# Volatility maximum at a change of halide phase

## 1. Premises and conventions

I seek the equilibrium pressure of a gaseous halide $\mathrm{MX}_n$, with $n>0$, above condensed matter made of the metal M and the halogen X. I want it as a function of the halogen activity, and I want the activity at which it is largest. I work from four premises.

- **P1.** The temperature $T$ is fixed, and a reservoir fixes the chemical potential $\mu_{\mathrm X}$ of halogen atoms. Halogen passes freely between the reservoir, the gas and the condensed matter.
- **P2.** The condensed matter consists of pure phases of fixed composition $\mathrm{MX}_m$, taken from a finite list that includes the metal, $m=0$. The phases do not dissolve in one another, and their molar Gibbs energies do not depend on pressure. Their total Gibbs energy is a sum of bulk terms, with no surface, interface or strain term. Where several phases share a composition, I list the one of lowest Gibbs energy.
- **P3.** The gas is an ideal mixture.
- **P4.** Some condensed matter remains present, and it is in equilibrium with the gas and the reservoir.

I write every metal-bearing formula unit with one metal atom, so $m$ need not be an integer. The letter $m$ labels condensed phases and $n$ labels gaseous species.

Atoms of each element are conserved, so I may choose one zero of Gibbs energy per element. I set to zero the molar Gibbs energy of the pure condensed metal at $T$, and that of the ideal gas $\mathrm X_2$ at $T$ and the standard pressure $p^\circ$. With $R$ the gas constant, the equilibrium $\mathrm X_2\rightleftharpoons 2\,\mathrm X$ and P3 give $2\mu_{\mathrm X}=RT\ln(p_{\mathrm X_2}/p^\circ)$. I define the halogen activity per atom, and its logarithm $x$, by

$$
\mu_{\mathrm X}=RT\ln a_{\mathrm X}=RT\,x,\qquad a_{\mathrm X}=\left(\frac{p_{\mathrm X_2}}{p^\circ}\right)^{1/2}. \tag{1}
$$

On this scale the molar Gibbs energy of condensed $\mathrm{MX}_m$ is its standard Gibbs energy of formation $g_m$, with $g_0=0$. The chemical potential of gaseous $\mathrm{MX}_n$ at partial pressure $p_n$ is $G_n+RT\ln(p_n/p^\circ)$, where $G_n$ is its standard Gibbs energy of formation. I use the dimensionless quantities

$$
\gamma_m=\frac{g_m}{RT},\qquad \Gamma_n=\frac{G_n}{RT},\qquad y=\ln\frac{p_n}{p^\circ}. \tag{2}
$$

At fixed $T$ the $\gamma_m$ and $\Gamma_n$ are constants. By the volatility of $\mathrm{MX}_n$ I mean its equilibrium pressure $p_n$.

## 2. The pressure over one condensed phase

I first take a single phase $\mathrm{MX}_m$ and leave aside whether it is the stable one. In chemical equilibrium the chemical potential of a compound equals the sum of the chemical potentials of its atoms. With $\mu_{\mathrm M}$ the chemical potential of metal atoms, the condensed phase and the gas therefore obey

$$
\mu_{\mathrm M}+m\,\mu_{\mathrm X}=g_m,\qquad
\mu_{\mathrm M}+n\,\mu_{\mathrm X}=G_n+RT\,y. \tag{3}
$$

I subtract the first equation from the second, which removes $\mu_{\mathrm M}$. Dividing by $RT$ and using (1) and (2), I obtain the value of $y$ over phase $m$:

$$
y_m(x)=\gamma_m-\Gamma_n+(n-m)\,x. \tag{4}
$$

Its exponential is

$$
p_n=p^\circ\exp\!\left(\frac{g_m-G_n}{RT}\right)a_{\mathrm X}^{\,n-m}. \tag{5}
$$

This is the law of mass action for

$$
\mathrm{MX}_m(\mathrm c)+\frac{n-m}{2}\,\mathrm X_2(\mathrm g)\rightleftharpoons \mathrm{MX}_n(\mathrm g),
$$

where (c) marks a condensed phase and a negative coefficient denotes a product. By (1), the exponent is $n-m$ for the activity and $(n-m)/2$ for the pressure of $\mathrm X_2$.

For $m<n$, volatilisation consumes halogen and the pressure rises with the activity. For $m>n$, volatilisation releases halogen and the pressure falls with the activity. For $m=n$, no halogen is exchanged and the pressure is constant. Other gaseous species do not appear in (3), so their presence leaves (5) unchanged at a given activity.

## 3. Which phase is stable

To know which $m$ belongs in (5), I minimise the thermodynamic potential of the condensed matter. Let it hold $N$ moles of metal, with a fraction $f_m\ge 0$ in phase $m$ and $\sum_m f_m=1$. By P2 its Gibbs energy is $N\sum_m f_m g_m$, and it holds $N\sum_m f_m m$ moles of halogen atoms. Each mole of halogen atoms taken from the reservoir lowers the Gibbs energy of the reservoir by $\mu_{\mathrm X}$. By the second law, the equilibrium fractions therefore minimise

$$
\Omega=N\sum_m f_m\,(g_m-m\mu_{\mathrm X})=NRT\sum_m f_m\,\omega_m(x),
\qquad \omega_m(x)=\gamma_m-mx. \tag{6}
$$

The last sum is a weighted mean of the $\omega_m$. It cannot lie below the smallest of them, and it equals the smallest when all the metal sits in phases that attain that value. A phase is thus stable at $x$ when its $\omega_m$ is the smallest in the list. The first equation of (3) then gives

$$
\frac{\mu_{\mathrm M}}{RT}=\omega(x)\equiv\min_m\,(\gamma_m-mx). \tag{7}
$$

**Order of the phases.** Suppose that phase $m$ is stable at $x$ and phase $m'$ is stable at $x'>x$. Then

$$
\gamma_m-mx\le\gamma_{m'}-m'x,\qquad \gamma_{m'}-m'x'\le\gamma_m-mx'.
$$

When I add these inequalities the Gibbs energies cancel, leaving

$$
(m'-m)(x'-x)\ge 0. \tag{8}
$$

Hence $m'\ge m$. The halogen content of the stable phase cannot decrease as the activity rises, whatever the values of the $g_m$.

**Range of each phase.** Take three compositions $l<m<h$. Phase $m$ lies below phase $l$, meaning $\omega_m<\omega_l$, for $x>(\gamma_m-\gamma_l)/(m-l)$. It lies below phase $h$ for $x<(\gamma_h-\gamma_m)/(h-m)$. The upper bound minus the lower bound, brought to a common denominator, is

$$
\frac{\gamma_h-\gamma_m}{h-m}-\frac{\gamma_m-\gamma_l}{m-l}
=\frac{h-l}{(h-m)(m-l)}\left[\frac{(h-m)\gamma_l+(m-l)\gamma_h}{h-l}-\gamma_m\right]. \tag{9}
$$

The prefactor is positive. The fraction inside the bracket is the height, at composition $m$, of the chord joining the points $(l,\gamma_l)$ and $(h,\gamma_h)$. Phase $m$ is stable on the interval between the largest of its lower bounds and the smallest of its upper bounds. That interval has positive length when $(m,\gamma_m)$ lies below every such chord, and it shrinks to a point or is empty otherwise. The phases with intervals of positive length are therefore the corners of the lower convex hull of the points $(m,\gamma_m)$.

I call these phases the stable sequence and number them

$$
0=m_0<m_1<\dots<m_K.
$$

The metal comes first, because for $x\to-\infty$ every $\omega_m$ with $m>0$ grows without bound while $\omega_0=0$. The listed phase richest in halogen comes last, because its $\omega_m$ falls fastest for $x\to+\infty$. By (8), the phases appear in order of their index as $x$ rises. Equating $\omega_m$ for two neighbours gives the boundary between them:

$$
x_k=\frac{\gamma_{m_k}-\gamma_{m_{k-1}}}{m_k-m_{k-1}},\qquad x_1<x_2<\dots<x_K. \tag{10}
$$

At $x=x_k$ the potential (6) is the same for any proportion of the two neighbours. The mean halogen content of the condensed matter thus passes through all values from $m_{k-1}$ to $m_k$ at this one activity.

## 4. Concavity across the stable phases

I insert (7) into the second equation of (3). The term $nx-\Gamma_n$ is common to all phases, so I can take it inside the minimum:

$$
y(x)=nx-\Gamma_n+\omega(x)=\min_m\,y_m(x). \tag{11}
$$

The equilibrium curve is the lower envelope of the straight lines (4). At each activity, the stable phase is the one that gives the lowest pressure of $\mathrm{MX}_n$. A minimum of finitely many continuous functions is continuous, so the pressure has no jump at a change of phase.

To prove concavity I take two values $x'$ and $x''$ and a point between them, $x=tx'+(1-t)x''$ with $0\le t\le 1$. Let $m$ be stable at $x$. Since $y_m$ is a straight line, and since (11) gives $y_m\ge y$ at both $x'$ and $x''$,

$$
y(x)=y_m(x)=t\,y_m(x')+(1-t)\,y_m(x'')\ \ge\ t\,y(x')+(1-t)\,y(x''). \tag{12}
$$

This is the definition of a concave function, so $\ln p_n$ is concave in $\ln a_{\mathrm X}$.

Inside the interval of phase $m_k$ the slope is

$$
\frac{\mathrm d\ln p_n}{\mathrm d\ln a_{\mathrm X}}=n-m_k. \tag{13}
$$

On crossing $x_k$ upwards it drops by $m_k-m_{k-1}$. Neither the position (10) of this kink nor the drop in slope contains $n$ or $G_n$. All gaseous species $\mathrm{MX}_n$ therefore have their kinks at the same activities, which the condensed phases determine.

Equation (11) also fixes what happens if I relax P4 by blocking the conversion of an unstable phase $m$, while that phase still equilibrates with the gas and the reservoir. Section 2 made no use of stability, so (4) still holds for it, and

$$
y_m(x)-y(x)=\omega_m(x)-\omega(x)\ge 0. \tag{14}
$$

By (6), the right-hand side is the potential released per mole of metal on conversion to the stable phase, divided by $RT$. A retained phase thus supports a pressure above the equilibrium value, by the exponential of that quantity. The maximum that I derive next refers to the stable sequence.

## 5. Position and height of the maximum

The slopes (13) decrease along the sequence, and the first of them is $n-m_0=n>0$. The curve rises as long as the stable phase holds less halogen per metal atom than the gaseous molecule, and falls once it holds more. Three cases exhaust the possibilities.

### Case A: $n$ lies between two neighbours of the sequence

Let the neighbours be $l<n<h$. Every slope to the left of their boundary is at least $n-l>0$, and every slope to the right is at most $n-h<0$. The curve therefore has a single maximum, at the boundary

$$
x^*=\frac{\gamma_h-\gamma_l}{h-l}. \tag{15}
$$

This is the activity at which the condensed stoichiometry crosses $n$. I obtain the height by inserting (15) into the line of phase $l$:

$$
y^*=\gamma_l-\Gamma_n+(n-l)\,\frac{\gamma_h-\gamma_l}{h-l}
=\frac{(h-n)\gamma_l+(n-l)\gamma_h}{h-l}-\Gamma_n. \tag{16}
$$

A second route gives the meaning of this value. I set $\lambda=(h-n)/(h-l)$, which lies between 0 and 1 and satisfies $\lambda l+(1-\lambda)h=n$. In the weighted mean of the two lines the coefficient of $x$ then vanishes:

$$
\lambda\,y_l(x)+(1-\lambda)\,y_h(x)=\lambda\gamma_l+(1-\lambda)\gamma_h-\Gamma_n=y^*. \tag{17}
$$

By (11), $y(x)$ exceeds neither line, so it cannot exceed their mean $y^*$. It reaches $y^*$ where the two lines meet. The quantity $-RT\,y^*$ is the standard Gibbs energy of the reaction

$$
\lambda\,\mathrm{MX}_l(\mathrm c)+(1-\lambda)\,\mathrm{MX}_h(\mathrm c)\rightleftharpoons\mathrm{MX}_n(\mathrm g).
$$

The peak pressure is thus the vapour pressure of a two-phase mixture with the overall composition of the molecule. That mixture volatilises without exchanging halogen with the reservoir.

### Case B: $n$ is itself a member of the sequence

Let $n=m_k$. The slope is positive for $x<x_k$, zero throughout the interval of $\mathrm{MX}_n(\mathrm c)$, and negative beyond that interval. The maximum is a plateau, of height

$$
y^*=\gamma_n-\Gamma_n,\qquad p_n^*=p^\circ\exp\!\left(-\frac{G_n-g_n}{RT}\right). \tag{18}
$$

This is the saturation pressure of the pure condensed halide over which its own vapour stands. The plateau begins at the change of phase $x_k$, where $\mathrm{MX}_n(\mathrm c)$ first becomes stable. It ends at $x_{k+1}$ if a higher halide follows, and it has no upper end if $k=K$.

Cases A and B join continuously. I start from case A and add to the list a phase of composition $n$ whose $\gamma_n$ lies a distance $\delta>0$ below the chord from $l$ to $h$. Comparing (18) with (16), I find that the maximum of $y$ is lowered by $\delta$. Provided $l$ and $h$ stay in the sequence, (9) with $m=n$ gives the width of the plateau:

$$
\Delta x=\delta\left(\frac{1}{n-l}+\frac{1}{h-n}\right). \tag{19}
$$

The new phase cuts the top off the peak. For $\delta\to0$ the plateau shrinks to the point (15).

### Case C: $n$ exceeds every condensed stoichiometry

If $n>m_K$, all slopes are positive. The pressure rises with the activity throughout, and there is no maximum at finite $x$. If the reservoir is confined to a closed range of activities, the pressure is largest at the upper end of that range.

### The result

Let $\hat\gamma(m)$ be the lower convex hull, the broken line through the points of the stable sequence. In case A its value at $n$ is the chord in (16), and in case B it is $\gamma_n$. Under P1 to P4, and for $0<n\le m_K$, both cases read

$$
\boxed{\ \max_x\,\ln\frac{p_n}{p^\circ}=\hat\gamma(n)-\Gamma_n\ } \tag{20}
$$

The maximum is first reached at the change of phase where the condensed stoichiometry reaches or passes $n$. The Gibbs energy of the gaseous species sets the height of the maximum and has no influence on its position.

For removal of metal through the vapour, P3 gives $p_n/(k_{\mathrm B}T)$ metal atoms per unit volume in the form of $\mathrm{MX}_n$, with $k_{\mathrm B}$ the Boltzmann constant. Equation (20) therefore bounds the amount of metal that a given volume of equilibrated gas can carry away as this species, whatever the halogen activity.

## 6. Several gaseous halides together

Let the gas contain a finite set of species $\mathrm{MX}_n$, each with one metal atom. Their total pressure is $P=\sum_n p_n$. I define the shares $w_n=p_n/P$ and the mean halogen content $\bar n=\sum_n w_n n$. Inside the interval of phase $m$, (5) gives $\mathrm dp_n/\mathrm dx=(n-m)p_n$. Summing over species gives $\mathrm dP/\mathrm dx=(\bar n-m)P$, and the quotient rule then gives $\mathrm dw_n/\mathrm dx=(n-\bar n)w_n$. It follows that

$$
\frac{\mathrm d\ln P}{\mathrm dx}=\bar n-m,\qquad
\frac{\mathrm d^2\ln P}{\mathrm dx^2}=\sum_n w_n\,(n-\bar n)^2\ge0. \tag{21}
$$

The logarithm of the total is convex inside each interval, and strictly so if two different values of $n$ are present. The concavity (12) is therefore a property of each species taken separately. A convex function on a closed interval attains its largest value at an end. On any closed range of activities, the largest total pressure is consequently attained at a change of phase or at an end of the range.

## 7. Setting the activity with a gas mixture

I take as reservoir an equilibrated mixture of HX and $\mathrm H_2$ at fixed partial pressures. I add the premise that hydrogen enters neither the condensed phases nor the metal-bearing molecules, and I put its zero of Gibbs energy at $\mathrm H_2$ gas at $T$ and $p^\circ$. With $G_{\mathrm{HX}}$ the standard Gibbs energy of formation of HX, the equilibrium $\tfrac12\mathrm H_2+\mathrm X\rightleftharpoons\mathrm{HX}$ requires

$$
\tfrac12RT\ln\frac{p_{\mathrm H_2}}{p^\circ}+RT\,x=G_{\mathrm{HX}}+RT\ln\frac{p_{\mathrm{HX}}}{p^\circ}.
$$

Solving for $x$, I find

$$
x=\frac{G_{\mathrm{HX}}}{RT}+\ln\frac{p_{\mathrm{HX}}}{\sqrt{p_{\mathrm H_2}\,p^\circ}}. \tag{22}
$$

At fixed hydrogen pressure, $\ln p_{\mathrm{HX}}$ differs from $x$ by a constant. The slopes, the concavity and the height of the maximum thus carry over unchanged when I use $\ln p_{\mathrm{HX}}$ as the variable.

## 8. Numerical illustration: SnCl₂ vapour over tin and condensed SnCl₂

I take a model of the tin–chlorine system at $T$ = 500 K, with $p^\circ$ = 100 kPa. Its list of condensed phases has two members, tin ($m=0$) and $\mathrm{SnCl_2}$ ($m=2$), and the gaseous species is $\mathrm{SnCl_2}$ ($n=2$). The reservoir is a mixture of HCl and $\mathrm H_2$ with $p_{\mathrm H_2}$ = 1000 Pa. The three Gibbs energies of formation below are assumed round parameters, so the results are those of the model.

| Species | Symbol | Assumed value (kJ/mol) |
|---|---|---|
| condensed $\mathrm{SnCl_2}$ | $g_2$ | −260 |
| gaseous $\mathrm{SnCl_2}$ | $G_2$ | −210 |
| gaseous HCl | $G_{\mathrm{HCl}}$ | −100 |

With $RT$ = 4.157 kJ/mol, (2) gives $\gamma_2$ = -62.54 and $\Gamma_2$ = -50.51. The two lines (4) are

$$
y_0(x)=-\Gamma_2+2x,\qquad y_2(x)=\gamma_2-\Gamma_2.
$$

By (10) they meet at $x_1=\gamma_2/2$ = -31.27. The chlorine activity there is 2.63 × 10⁻¹⁴, which by (1) corresponds to a $\mathrm{Cl_2}$ pressure of 6.89 × 10⁻²³ Pa. Inverting (22), I find the HCl pressure at the change of phase:

$$
p_{\mathrm{HCl},1}=\sqrt{p_{\mathrm H_2}\,p^\circ}\,\exp\!\left(\frac{g_2/2-G_{\mathrm{HCl}}}{RT}\right).
$$

Its value is 7.34 Pa.

The molecule has the composition of a stable condensed phase, so this is case B. Equation (18) gives the plateau pressure $p_2^*$ = 0.598 Pa, at which the gas holds 8.66 × 10¹³ tin atoms per cm³ as $\mathrm{SnCl_2}$. Since $y_0-y_2=2(x-x_1)$, the envelope (11) becomes

$$
p_2=p_2^*\,\min\!\left[\left(\frac{p_{\mathrm{HCl}}}{p_{\mathrm{HCl},1}}\right)^{2},\,1\right]. \tag{23}
$$

I evaluate it at five HCl pressures, together with the pressure that the line of tin gives by itself.

| $p_{\mathrm{HCl}}$ (Pa) | $x=\ln a_{\mathrm{Cl}}$ | Stable phase | Line of tin, $p^\circ e^{y_0}$ (Pa) | Equilibrium $p_2$ (Pa) |
|---|---|---|---|---|
| 1 | -33.26 | Sn | 0.0111 | 0.0111 |
| 2 | -32.57 | Sn | 0.0443 | 0.0443 |
| 5 | -31.66 | Sn | 0.277 | 0.277 |
| 10 | -30.96 | $\mathrm{SnCl_2}$ | 1.11 | 0.598 |
| 50 | -29.35 | $\mathrm{SnCl_2}$ | 27.7 | 0.598 |

In the first three rows tin is stable, and the vapour pressure grows as the square of the HCl pressure. In the last two rows the line of tin describes a retained, unstable metal. In the last row it lies above the equilibrium pressure by a factor of 46.3. By (14), converting that metal to condensed $\mathrm{SnCl_2}$ releases 15.9 kJ/mol.

A falling branch requires a condensed phase with $m>2$. If I add one with $m=4$, it leaves every row unchanged provided $\omega_4>\omega_2$ at the last row. That condition is $g_4>g_2+2RTx$ at the $x$ of that row, or $g_4$ above −504 kJ/mol. Such a phase ends the plateau at $x_2=(g_4-g_2)/(2RT)$, beyond which the pressure of $\mathrm{SnCl_2}$ falls as $a_{\mathrm{Cl}}^{-2}$. With or without it, the model's $\mathrm{SnCl_2}$ pressure first reaches its maximum of 0.598 Pa at an HCl pressure of 7.34 Pa, where tin gives way to condensed $\mathrm{SnCl_2}$.

A kink marks this change of phase in the logarithmic plot of $p_2$ against $p_{\mathrm{HCl}}$, drawn for $T$ = 500 K and $p_{\mathrm H_2}$ = 1000 Pa: the equilibrium curve turns onto its plateau, while the line of retained tin keeps rising with slope 2. For the third curve I add the phase $m=4$ with $g_4$ at the limiting value of −504 kJ/mol. The plateau then ends at an HCl pressure of 50 Pa and gives way to a branch of slope $-2$, but the height of the maximum is unchanged.

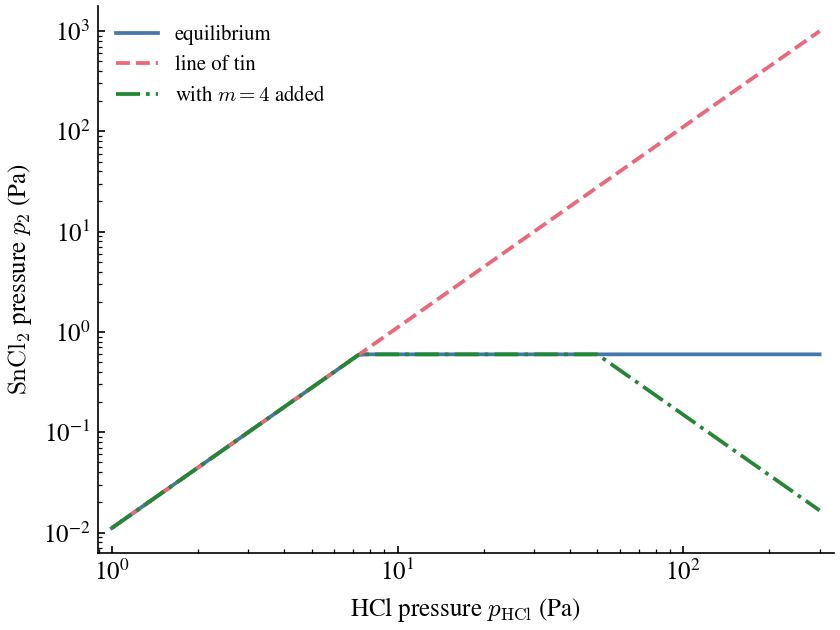

